# Two knobs on a swap search

Suppose you need a small periodic cell to stand in for a random alloy. You score each arrangement by how far its correlations lie from the random values, then swap atoms to lower the score.

Our toy version is a ring of eight sites with four atoms of each kind, labelled $+1$ and $-1$. $P_1$ and $P_2$ are the average products over first and second neighbours, and $Q$ is the average over four consecutive sites. In a random alloy all three are zero. The score is

$$O=|P_1|+|P_2|+\lambda|Q|.$$

Swaps that don't raise $O$ are always accepted. A swap that raises it by $\Delta O$ passes with probability $e^{-\Delta O/\tau}$. So $\tau$ sets the tolerance for bad moves; it is no physical temperature.

No arrangement on this ring gets all three averages right. Perfect pairs cost $\lambda/2$, and the best alternative, with $Q=0$, costs $1/2$. These curves show the long-run share of time spent with perfect pairs, calculated exactly from all 70 arrangements.

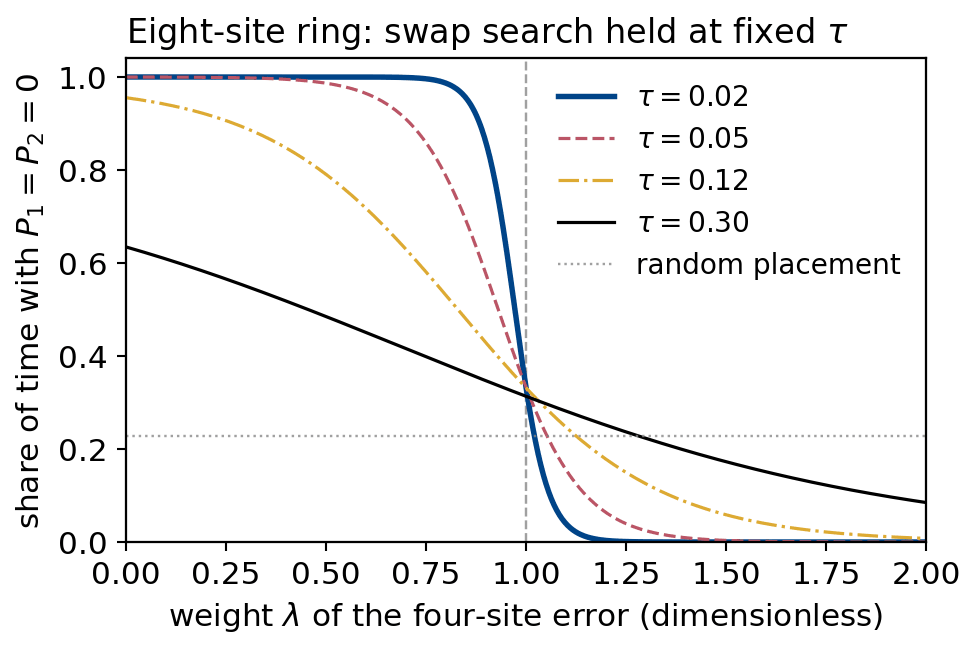

## Counting with a crossing

Come to the dashed vertical line, where the two costs are equal. The three coloured curves pass through it at almost the same height. Read that height and turn it into odds: for each visit to perfect pairs, how many go to the rivals?

With equal scores the acceptance rule has no favourite, so those odds are a head count. Sixteen arrangements have perfect pairs; multiply by your odds and you have the number of best rivals. The black curve passes slightly lower because its larger $\tau$ also lets in worse arrangements.

We can check the count elsewhere. Follow the yellow curve to a share of one half, near $\lambda=0.83$. There, the rivals' greater number just offsets their higher score. If they are $g$ times as numerous,

$$g\approx e^{(1-\lambda)/(2\tau)}=e^{0.17/0.24}\approx2.0.$$

Compare that with the odds you read at the crossing.

## What each knob does

The weight $\lambda$ decides which compromise scores better. The tolerance $\tau$ decides how firmly the search holds to that decision: the odds between the two groups change by a factor $e$ whenever $\lambda$ moves by $2\tau$. That is why the blue curve is a cliff and the black one a gentle slope.

Now stand at $\lambda=0.9$ and move from black up to blue. This is what gradual cooling aims to do: begin with a search that roams, and end with one that is selective. Do the same at $\lambda=1$ and you gain almost nothing. Cooling can enforce a preference, but here the score has none between the two compromises. You have to choose which error matters more for the property you want to compute.